## Question: How long does a current-programmed pixel take to settle at a dark grey level?

My polysilicon pixel is programmed with a current. During programming the drive transistor has its gate tied to its drain, and a constant current charges that node until the transistor carries the whole current itself. For dark grey the current is 10 nA. How does the gate voltage approach its final value, and how does the settling time depend on the current, the capacitance and the transistor? Charging a capacitor through a fixed voltage takes a time proportional to $1/I$. Does that hold here?

## Answer

Starting from threshold, the overdrive follows a hyperbolic tangent, and the time to reach a fixed relative accuracy is proportional to $C/\sqrt{kI_p}$. The dependence on current is therefore $I_p^{-1/2}$, not $I_p^{-1}$. The derivation follows.

### Premises and conventions

I use an n-channel thin-film transistor (TFT) with its source at a fixed potential. For a p-channel device, reverse the signs of all voltages and currents; the equations for the magnitudes are the same.

1. The programming current $I_p>0$ is constant from $t=0$ onwards.
2. The line, the storage capacitor, the gate and the drain form one node at one potential. Series resistance is set to zero.
3. The total capacitance $C$ from this node to fixed potentials is independent of voltage.
4. The threshold voltage $V_T$ is positive and constant. With $u=V_{GS}-V_T$ denoting the overdrive, the saturated TFT carries
$$I=\frac{k}{2}u^2\quad(u\ge 0),\qquad I=0\quad(u<0).$$
Here $k=\mu C_{ox}W/L$, with mobility $\mu$, gate capacitance per area $C_{ox}$, channel width $W$ and channel length $L$.
5. The node starts at threshold, so $u(0)=0$.

The saturation formula applies throughout the programming step. The diode connection makes $V_{DS}=V_{GS}$, and $V_T>0$ then gives $V_{DS}>V_{GS}-V_T$, which is the saturation condition for a conducting channel.

### Step 1: current balance

The source current divides between the capacitance and the TFT. Since $V_T$ is constant, $dV_{GS}/dt=du/dt$, and Kirchhoff's current law reads
$$C\frac{du}{dt}=I_p-\frac{k}{2}u^2 .$$

The derivative vanishes at the positive overdrive
$$U=\sqrt{\frac{2I_p}{k}} ,$$
where the TFT carries exactly $I_p$.

### Step 2: remove the parameters

Write $u=Uy$ and $t=\tau s$, with $y$ and $s$ dimensionless. The balance becomes
$$\frac{CU}{\tau}\frac{dy}{ds}=I_p-\frac{kU^2}{2}y^2=I_p(1-y^2),$$
because $kU^2/2=I_p$. Choosing $CU/\tau=I_p$ fixes the time scale:
$$\tau=\frac{CU}{I_p}=C\sqrt{\frac{2}{kI_p}} .$$

What remains contains no device parameter:
$$\frac{dy}{ds}=1-y^2,\qquad y(0)=0 .$$

### Step 3: integrate

As long as $0\le y<1$, we may divide by $1-y^2$ and use partial fractions:
$$\frac{1}{1-y^2}=\frac12\left(\frac{1}{1+y}+\frac{1}{1-y}\right).$$

Integrating from the initial point gives
$$s=\int_0^y\frac{dy'}{1-y'^2}=\frac12\ln\frac{1+y}{1-y} .$$

Exponentiate and solve for $y$:
$$\frac{1+y}{1-y}=e^{2s}\quad\Rightarrow\quad y=\frac{e^{2s}-1}{e^{2s}+1}=\tanh s .$$

For every finite $s\ge0$ this lies below 1, so the division was legitimate at all finite times. The right-hand side $1-y^2$ is continuously differentiable, so the solution with this initial value is unique. Restoring the units,
$$\boxed{u(t)=\sqrt{\frac{2I_p}{k}}\;\tanh\!\left(\frac{t}{C}\sqrt{\frac{kI_p}{2}}\right)}$$

A charge balance checks the result. The TFT current is $I_p\tanh^2(t/\tau)$, so the charge left on the capacitance is
$$\int_0^t I_p\left[1-\tanh^2(t'/\tau)\right]dt'=I_p\tau\tanh(t/\tau)=CU\tanh(t/\tau)=Cu(t),$$
as required.

### Step 4: define settling and find its time

The light level is set by the current that the TFT will reproduce, so let settling mean that this current has reached $(1-\delta)I_p$, with $0<\delta<1$. From
$$\frac{I(t)}{I_p}=\tanh^2\frac{t}{\tau}$$
and $1-\tanh^2 s=1/\cosh^2 s$, the condition is $\cosh(t_\delta/\tau)=1/\sqrt\delta$. Hence
$$\boxed{t_\delta=C\sqrt{\frac{2}{kI_p}}\;\operatorname{arcosh}\frac{1}{\sqrt\delta}}$$

At fixed $\delta$ the last factor is a number, which proves $t_\delta\propto C/\sqrt{kI_p}$.

The reason for the square root is visible in $\tau=CU/I_p$. A smaller current has to supply the charge $CU$ more slowly, which contributes $1/I_p$. But the required overdrive $U$ also shrinks, as $\sqrt{I_p}$. The quotient leaves $1/\sqrt{I_p}$.

The same scaling holds if you specify a relative overdrive error $\varepsilon$ instead. Setting $u=(1-\varepsilon)U$ gives $t=\tau\operatorname{artanh}(1-\varepsilon)$, and the two errors are related by $\delta=1-(1-\varepsilon)^2=2\varepsilon-\varepsilon^2$. A fixed error in volts, $\Delta<U$, is different: then $\varepsilon=\Delta/U$ changes with $I_p$, so the artanh factor changes too.

### Step 5: the approach at late times

Writing the hyperbolic cosine in exponentials,
$$\delta(t)=\frac{4}{(e^{t/\tau}+e^{-t/\tau})^2}\;\longrightarrow\;4e^{-2t/\tau}\qquad(t/\tau\to\infty),$$
where the arrow means that the ratio of the two sides tends to 1. The decay rate is
$$\frac{2}{\tau}=\frac{\sqrt{2kI_p}}{C}=\frac{kU}{C}=\frac{g_m}{C},$$
with $g_m=dI/du=ku$ evaluated at $u=U$. Near the end, the diode-connected TFT thus acts as a resistor $1/g_m$ discharging the remaining voltage error.

### What if the node does not start at threshold?

**Starting below it.** If the node begins a voltage $D$ below threshold, premise 4 gives zero TFT current until threshold is reached. The voltage rises at the rate $I_p/C$, and the total time is
$$t=\frac{CD}{I_p}+t_\delta .$$
The first term has the $1/I_p$ dependence you expected. The square-root law belongs to the second term.

**Starting above the target.** If a brighter previous level leaves $u(0)=u_0>U$, the same differential equation is solved by
$$u=U\coth\frac{t+t_0}{\tau},\qquad \coth\frac{t_0}{\tau}=\frac{u_0}{U},$$
since $d(\coth s)/ds=1-\coth^2 s$. The current now falls towards $I_p$. It reaches $(1+\delta)I_p$ when $\sinh[(t+t_0)/\tau]=1/\sqrt\delta$, so for a start above that current
$$t=\tau\left[\operatorname{arsinh}\frac{1}{\sqrt\delta}-\operatorname{artanh}\frac{U}{u_0}\right].$$
The scale is again $\tau$, but at fixed $u_0$ the bracket depends on $I_p$ through $U$.

### Numbers for the dark grey level

Take a model polysilicon pixel with $I_p=$ 10 nA, an assumed transistor parameter $k=$ 200 nA/V² and an assumed total capacitance $C=$ 10 pF. The node starts at threshold, and the programmed current must come within 1 percent of its target.

The final overdrive is
$$U=\sqrt{2I_p/k},$$
which equals 0.316 V. The time scale $\tau=CU/I_p$ is 0.316 ms. The accuracy factor $\operatorname{arcosh}(1/\sqrt\delta)$ is 2.99, so the settling time is

**$t_\delta=$ 0.947 ms.**

On logarithmic axes the settling time falls with the programming current along a straight line half as steep as a $1/I_p$ law drawn through the same dark grey point. Towards darker levels it therefore grows more slowly than that law would predict. The curve is for a start at threshold, with $k=$ 200 nA/V², $C=$ 10 pF and $\delta=$ 1 percent held fixed.

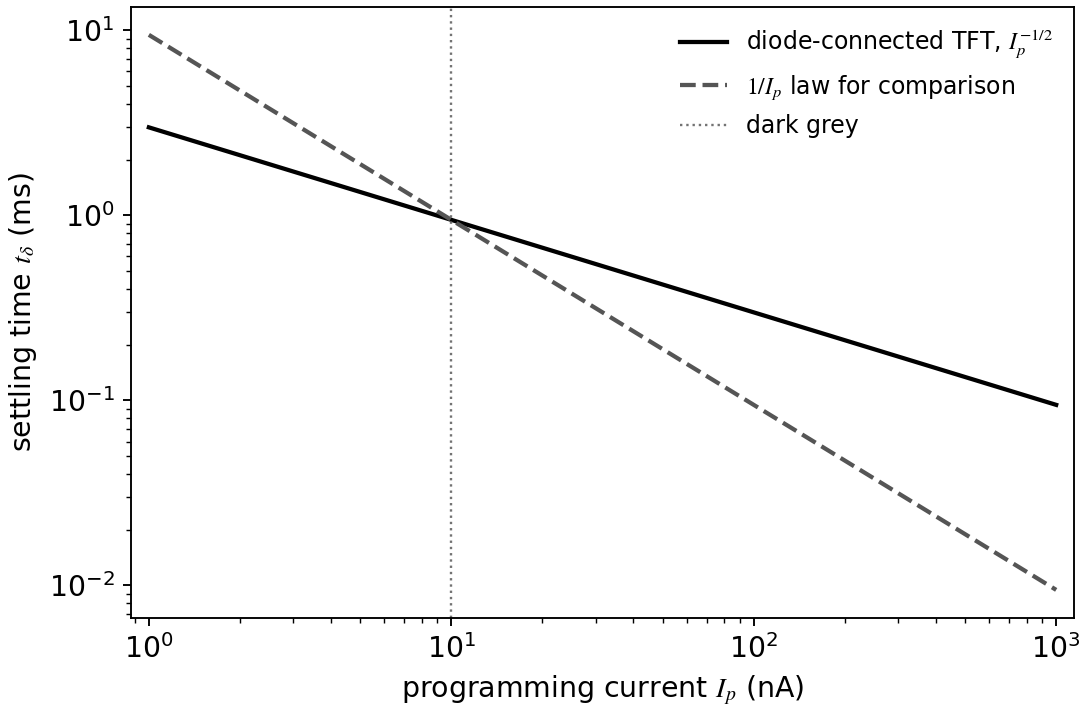

Suppose the row is selected for 0.02 ms. That is shorter than the settling time: when the row closes, the TFT carries 0.399 percent of the programming current. Because $t_\delta$ is proportional to $C$, meeting the same accuracy within this row time, at unchanged $k$ and $I_p$, requires a total capacitance of at most 0.211 pF in this model.